# Solution key: GHZ and product states in a dephasing clock

## Question

A strontium tweezer-array clock is modelled as $N$ two-level atoms with an unknown detuning $\omega$ (an angular frequency) from the laser. Each atom dephases independently, so that its coherence decays as $e^{-\gamma t}$. A total time $T$ is divided into $\nu=T/t$ repetitions of interrogation time $t$, and $t$ may be chosen separately for each input state. Preparation and readout are perfect and take no time.

Let $V_P$ and $V_G$ be the variances $\delta\omega^2$ for the product state and the GHZ state. Find

$$R=\frac{\min_t V_P}{\min_t V_G}\qquad\text{at fixed } T.$$

Data: $N=$ 100, $T=$ 1000 s, and an assumed dephasing rate $\gamma=$ 0.1 s⁻¹.

**Correct answer:** $R=1$. The GHZ state has no advantage.

## Wrong attempt

*This attempt is wrong and reaches a wrong answer.*

**W1.** The product state gives $N$ independent signals of contrast $e^{-\gamma t}$ and phase $\omega t$. The GHZ state gives one signal of contrast $e^{-N\gamma t}$ and phase $N\omega t$. After $\nu$ repetitions,

$$V_P=\frac{e^{2\gamma t}}{N\nu t^2},\qquad V_G=\frac{e^{2N\gamma t}}{N^2\nu t^2}.$$

**W2.** The interrogation time is the fixed resource, so both states are given the same $t=t_c$ and the same $\nu$. Take $t_c=1/(2N\gamma)$, which leaves the GHZ state a contrast of $e^{-1/2}$.

**W3.** The factors $\nu t_c^2$ cancel:

$$R=\frac{V_P}{V_G}=N e^{-2(N-1)\gamma t_c}.$$

**W4.** Inserting $t_c$ gives $R=N e^{-(N-1)/N}$, which is 37.2 for the data. The GHZ state therefore lowers the variance by this factor.

## The symptom

The expression in W3 depends on $t_c$, whereas $R$ is a ratio of two minima over $t$ and cannot depend on any chosen $t$.

The verdict even reverses. The choice $t_c=1/(2\gamma)$, which leaves the product state a contrast of $e^{-1/2}$, has the same justification as the choice in W2. It gives $R=Ne^{-(N-1)}$, or 1.01 × 10⁻⁴¹, so that the GHZ state now loses. The expression in W3 passes through 1 at

$$t_*=\frac{\ln N}{2(N-1)\gamma},$$

which is 0.233 s here. This lies between the two choices, 0.0500 s and 5 s.

## The faulty line

The fault is in **W2**. The question fixes $T=\nu t$, not $t$. A state that is interrogated for longer is repeated fewer times, and each state may use its own best division of $T$. W1 is correct, and W3 is a correct ratio at a common $t$, but it is not the ratio that was asked for.

## Mended derivation

**1. Decay and phase.** With $\sigma_z|0\rangle=|0\rangle$ and $\sigma_z|1\rangle=-|1\rangle$, the state obeys

$$\dot\rho=-\frac{i\omega}{2}\sum_j[\sigma_z^{(j)},\rho]+\frac{\gamma}{2}\sum_j\left(\sigma_z^{(j)}\rho\,\sigma_z^{(j)}-\rho\right).$$

For one atom, the element $|0\rangle\langle1|$ is multiplied by $e^{-(\gamma+i\omega)t}$. For $|0\ldots0\rangle\langle1\ldots1|$ each of the $N$ atoms contributes the same rate, so the factor is $e^{-N(\gamma+i\omega)t}$.

**2. Signal.** Let $k$ be the number of atoms that share one signal: $k=1$ for the product state and $k=N$ for the GHZ state. There are $N/k$ independent signals. The initial states are equal superpositions, $(|0\rangle+|1\rangle)/\sqrt2$ for each atom or $(|0\ldots0\rangle+|1\ldots1\rangle)/\sqrt2$ for all.

Before readout, each atom is rotated about $z$ by the known angle $\varphi/k$. The product of $\sigma_x$ over the $k$ atoms is then measured. Its outcomes $\pm1$ have probabilities

$$p_\pm=\tfrac12\left(1\pm C\cos\theta\right),\qquad C=e^{-k\gamma t},\qquad \theta=k\omega t+\varphi.$$

**3. Information.** The Fisher information of one signal is

$$F=\frac{(\partial_\omega p_+)^2}{p_+p_-}=k^2t^2C^2\,\frac{\sin^2\theta}{1-C^2\cos^2\theta}.$$

Since $C\le1$, the denominator is at least $\sin^2\theta$, so $F\le k^2t^2C^2$. Equality holds at $\theta=\pi/2$, and $\varphi$ is set to reach this point near the expected $\omega$.

**4. Variance at fixed $T$.** Here $\delta\omega^2$ denotes the Cramér–Rao bound for unbiased estimators. Information from independent signals adds, and there are $(N/k)(T/t)$ of them:

$$V_k(t)=\frac{1}{(N/k)(T/t)\,k^2t^2e^{-2k\gamma t}}=\frac{e^{2k\gamma t}}{NkTt}.$$

The two cases are

$$V_P=\frac{e^{2\gamma t}}{NTt},\qquad V_G=\frac{e^{2N\gamma t}}{N^2Tt}.$$

**5. Best interrogation time.** Treating $t$ as continuous,

$$\frac{dV_k}{dt}=\left(2k\gamma-\frac1t\right)V_k.$$

The derivative is negative below $t=1/(2k\gamma)$ and positive above it, so this point is the global minimum:

$$t_P=\frac{1}{2\gamma},\qquad t_G=\frac{1}{2N\gamma}.$$

Substitution gives

$$\min_t V_k=\frac{e\cdot 2k\gamma}{NkT}=\frac{2e\gamma}{NT}.$$

The size $k$ cancels. Hence both minima are equal and $R=1$. The minima are attained when $T/t_P$ and $T/t_G$ are whole numbers; for the data they are 200 and 20000.

## Size of the error in the clock

The time chosen in W2 equals $t_G$, so the attempt has the correct minimum for the GHZ state. Its whole error lies in the product state, which is stopped at $t_G$ instead of $t_P$.

The two peaks are equally high, but at $t_G$, where the GHZ state reaches its peak, the product state is still far below its own. The curves show the inverse variances $1/V_P$ and $1/V_G$ against the interrogation time $t$, with $N=$ 100, $T=$ 1000 s and $\gamma=$ 0.1 s⁻¹ held fixed.

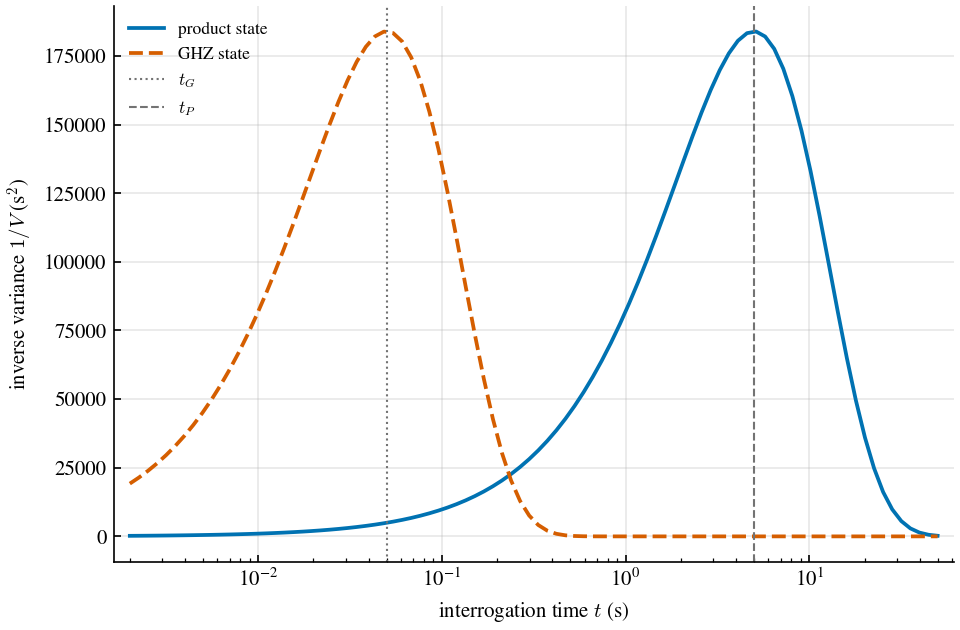

| Quantity | Wrong attempt | Correct |
|---|---:|---:|
| Product-state interrogation time (s) | 0.0500 | 5 |
| Product-state variance (s⁻²) | 2.02 × 10⁻⁴ | 5.44 × 10⁻⁶ |
| GHZ-state variance (s⁻²) | 5.44 × 10⁻⁶ | 5.44 × 10⁻⁶ |
| $R$ | 37.2 | 1 |

The attempt overstates the product-state variance by the factor

$$\frac{V_P(t_G)}{V_P(t_P)}=Ne^{-(N-1)/N},$$

which is 37.2. The uncertainty $\delta\omega$ is overstated by the square root, 6.10.

At fixed $t$ the variance falls as $1/T$. The attempt would therefore demand 3.72 × 10⁴ s of product-state operation to match 1000 s with the GHZ state. With $t=t_P$, the product state needs the same 1000 s. These figures belong to the model with the assumed $\gamma$; the factor $Ne^{-(N-1)/N}$ itself does not contain $\gamma$ or $T$.

**Final result:** $\min_t V_P=\min_t V_G=2e\gamma/(NT)$, so $R=1$.